Splitting the read ports of a register file among identical copies

What you will derive

A register file with W write ports and R read ports can be built as one array or as k smaller arrays that hold the same data. Fewer read ports per array make each cell smaller, but every bit is then stored k times. You will find the k that gives the least total cell area. Cover the text below each "Predict" prompt, write down your answer, and then read on.

Step 1. The premises

P1. In one clock cycle the file must accept up to W writes to W different registers, and it must deliver R reads from arbitrary registers. A read returns the content that its register had at the start of the cycle.

P2. Each port handles one register per cycle. It needs one word line, running horizontally through the cell, and one bit line, running vertically through it. This holds for read and write ports alike.

P3. Word lines and bit lines have the same pitch p. A cell's storage nodes and supply lines take up h pitches in each direction, with h > 0, and every port adds one pitch in each direction.

P4. There are k copies of the array. They start with equal contents, and every write goes to all of them in the same cycle. Each read port belongs to one copy.

P5. The area to be minimised is that of the cells. Decoders, sense amplifiers and the wiring between copies are not counted.

All areas called A below are areas per stored bit of the file, summed over the k copies and measured in units of p². The symbols W and R denote port counts, so W ≥ 1 and R ≥ 1.

Predict: can a read be served by any copy, or must it go to a particular one?

Any copy will do. The copies agree at the start, by P4. If they agree at the start of some cycle, they receive the same writes during it and agree at its end. By induction they agree in every cycle, so a given register reads the same from each copy.

Step 2. The size of one cell

Predict: when the file is split into k copies, which port counts fall in each copy, the reads, the writes, or both?

The read ports are shared out, and the write ports are not. Up to W different registers may be written in a cycle, and each copy must record all of these writes. Since one port writes one register per cycle, each copy needs W write ports.

Let copy i have rᵢ read ports. The numbers rᵢ add up to R. By P3 the width and the height of a cell in this copy are both

h + W + rᵢ

in units of p. The part that replication cannot reduce deserves a name of its own:

a = h + W.

The cell in copy i then has the area (a + rᵢ)². One bit of the file occupies one cell in every copy, so

A = Σᵢ (a + rᵢ)², with Σᵢ rᵢ = R.

A copy without read ports adds a² to this sum and serves no read. Removing it lowers the area, so each copy has at least one read port, and 1 ≤ k ≤ R.

Step 3. How to share the reads

Predict: for a fixed k, is it better to give one copy many read ports and the others few, or to share them evenly?

Expand the square and sum over the k copies:

A = k a² + 2aR + Σᵢ rᵢ².

The first two terms do not depend on the sharing. For the third, measure each rᵢ from the mean R/k:

Σᵢ (rᵢ − R/k)² = Σᵢ rᵢ² − 2(R/k) Σᵢ rᵢ + k(R/k)² = Σᵢ rᵢ² − R²/k.

The left side is a sum of squares, so it is zero or positive. Therefore

Σᵢ rᵢ² ≥ R²/k,

with equality when every rᵢ equals R/k. Even sharing is best, and it gives

A(k) = k (a + R/k)² = k (h + W + R/k)².

This sharing can be built when k divides R. For other values of k, the expression is a lower bound on the area. Step 7 works out the difference.

Step 4. Two costs that pull in opposite directions

Multiply out the result of Step 3:

A(k) = k a² + 2aR + R²/k.

Predict: which of the three terms grows with k, which one falls, and which one stays the same?

The term k a² grows. It is the cost of repeating the storage nodes and the write wiring in each copy. The term R²/k falls. It comes from read word lines crossing read bit lines: each copy has R/k lines of each kind, which cross in an area (R/k)², and there are k copies. The middle term 2aR is independent of k.

Treat k for the moment as a positive real number. The derivative is

dA/dk = a² − R²/k².

It vanishes for positive k when k² = R²/a², that is, at

k₀ = R/a = R/(h + W).

The second derivative is 2R²/k³. It is positive for every k > 0, so A is strictly convex there and k₀ is its one minimum point.

Step 5. The least area, by a second route

Predict: insert k₀ into the three terms of Step 4. How do the growing and the falling term compare at the minimum?

They are equal:

k₀ a² = (R/a) a² = aR,
R²/k₀ = R² (a/R) = aR.

With the middle term 2aR, the sum is

A₀ = aR + 2aR + aR = 4aR = 4R(h + W).

The same result follows without calculus. Subtract 4aR from A(k) and collect the rest:

A(k) − 4aR = k a² − 2aR + R²/k = (ak − R)²/k.

Hence

A(k) = 4aR + (ak − R)²/k.

The last term is never negative, and it vanishes at ak = R. This proves again that 4aR is the least value over all positive k, and it also gives the exact excess area of any other choice.

The optimum has a simple geometric form. Each copy has R/k₀ = a read ports, so the cell side is a + a = 2a. Half of the side belongs to the read ports, and the other half belongs to the storage nodes, supply lines and write ports.

Predict: what happens to the optimum if R is smaller than a?

Then k₀ is smaller than 1, which is not an available number of copies. For every k ≥ 1 the derivative satisfies

a² − R²/k² ≥ a² − R² > 0,

so the area rises from k = 1 onwards and a single array is best. The other bound, k ≤ R, does not interfere with the continuous optimum: W ≥ 1 and h > 0 give a > 1, and therefore k₀ < R.

Step 6. From a real number to a whole number of copies

The number of copies is an integer, while R/a need not be one.

Predict: if k₀ lies between two neighbouring integers, should you round it to the nearer one?

To find out, measure k in units of the optimum: k = x k₀ = xR/a. The growing term becomes aRx and the falling term becomes aR/x. Division by 4aR gives

A/A₀ = 1/2 + (x + 1/x)/4.

This expression does not change when x is replaced by 1/x. Twice the optimal number of copies costs as much area as half of it. The area is therefore symmetric in the ratio k/k₀, not in the difference k − k₀, and the border between two integers is their geometric mean instead of their midpoint.

A direct comparison of k and k + 1 confirms this:

A(k + 1) − A(k) = a² + R²/(k + 1) − R²/k = a² − R²/[k(k + 1)].

One more copy lowers A when this difference is negative, which means

k(k + 1) < (R/a)².

As k increases, k(k + 1) increases too. The condition therefore holds up to some integer and fails from there on, and A falls first and does not fall again afterwards. This gives the integer rule:

Take the smallest integer k ≥ 1 for which k(k + 1) ≥ (R/a)².

If equality holds, k and k + 1 give the same value of A. For k = 1 the rule says that a second copy lowers A when R/a > √2. It is not enough for R to exceed a.

Step 7. When the reads do not divide evenly

Let division of R by k leave the remainder s, so that R = qk + s with integers q and s and 0 ≤ s < k.

Predict: which whole-number sharing has the least area?

Suppose that copy i has at least two more read ports than copy j. Move one port from i to j. The sum of squares changes by

(rᵢ − 1)² + (rⱼ + 1)² − rᵢ² − rⱼ² = −2(rᵢ − rⱼ − 1),

which is negative, because rᵢ − rⱼ ≥ 2. Such a sharing is therefore not the best. In the best one, the port counts differ by at most one: s copies have q + 1 read ports and k − s copies have q. Their squares add up to

s(q + 1)² + (k − s)q² = kq² + 2qs + s.

On the other hand,

R²/k = (qk + s)²/k = kq² + 2qs + s²/k.

The difference is s − s²/k = s(k − s)/k, so the area that can be built with k copies is

A(k) + s(k − s)/k.

Predict: when can you trust the integer rule of Step 6 without checking this correction?

You can trust it when the k that it selects divides R. For this k the correction is zero, so the value A(k) can be built. Every other integer has a value of A at least as large, and its correction is zero or positive. No other number of copies can therefore do better. If the selected k does not divide R, compare the corrected areas for k from 1 to R.

Step 8. What replication does to the growth of the file

Predict: keep W and h fixed and double R, with k₀ at least 1 before and after. By what factor does the continuous minimum grow?

It doubles, because A₀ = 4aR is proportional to R. The area of a single array is (a + R)², which contains the term R². Replication at the continuous optimum replaces this quadratic growth by linear growth, because the number of copies rises in proportion to R while each cell keeps the side 2a.

Predict: does the growth remain linear when the processor becomes wider and needs more writes as well as more reads?

Let both counts grow with a width factor n, as nW and nR, with R > W. Then

A₀ = 4nR(h + nW),
A(1) = (h + nW + nR)².

Both expressions now contain n². Divide the first by the second and let n grow without bound. The terms with h drop out, and

A₀/A(1) → 4RW/(R + W)².

The limit is a fixed number between 0 and 1, since (R + W)² − 4RW = (R − W)² > 0. When reads and writes grow together, the ratio of the continuous minimum to the area of a single array tends to a constant, and the quadratic growth remains. The cause lies in Step 2: each copy must carry all the write ports.

Step 9. Illustration: a very-long-instruction-word processor

The processor needs R = 24 reads and W = 8 writes per cycle. Its file has 64 registers of 64 bits. The model uses an assumed base size h = 6 and an assumed wire pitch p = 80 nm. The results below belong to this model.

The part of the cell side that replication cannot reduce is

a = h + W = 14 pitches.

Predict: will the best number of copies be 1, 2 or 3?

The continuous optimum is

k₀ = R/a = 1.71,

with the least area

A₀ = 4aR = 1344 p² per bit.

For the integer rule you need (R/a)² = 2.94. This is larger than 1 · 2 = 2 and smaller than 2 · 3 = 6, so the rule selects k = 2. Since 2 divides R, Step 7 guarantees that no other number of copies needs less area.

As R grows, the lowest curve changes from one copy to two, then to three and four, and at R = 24 the curve for two copies is the lowest. The curves show the even-sharing area A(k) divided by the continuous minimum A₀ = 4aR, with W = 8 and h = 6 held fixed. Where k does not divide R, they give a lower bound on the area that can be built.

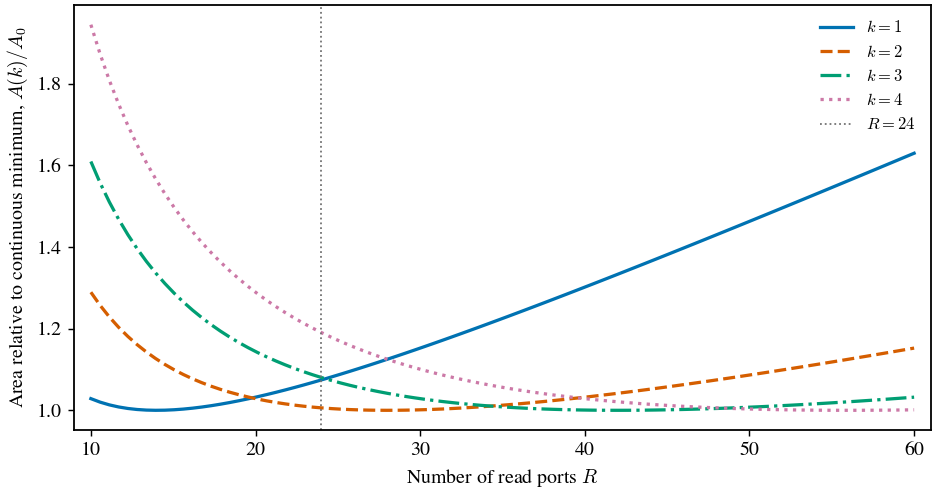

The areas for one to four copies show the minimum. Each of these numbers divides R, so no correction is needed.

k = 1: 24 reads per copy, cell side 38 p, total 1444 p² per bit
k = 2: 12 reads per copy, cell side 26 p, total 1352 p² per bit
k = 3: 8 reads per copy, cell side 22 p, total 1452 p² per bit
k = 4: 6 reads per copy, cell side 20 p, total 1600 p² per bit

The excess formula of Step 5 gives (2a − R)²/2 = 8 p² for two copies. This is the difference between the second line and A₀.

To obtain the cell area of the whole file, multiply by the number of registers, the number of bits per register and p². The single array takes 3.79 × 10⁴ µm², and the two copies together take 3.54 × 10⁴ µm². The saving is 6.37 percent.

Predict: the total area falls by this fraction. Does a read bit line become shorter by the same fraction?

It does not. Let each register occupy one row, with all rows of a copy stacked in one column. A read bit line then spans 64 cell heights, and its length follows the cell side instead of the total area. It is 195 µm in the single array and 133 µm in each of the two copies, a reduction of 31.6 percent. For this processor, two copies with 12 read ports and 8 write ports each give the least cell area, and they also shorten the read bit lines.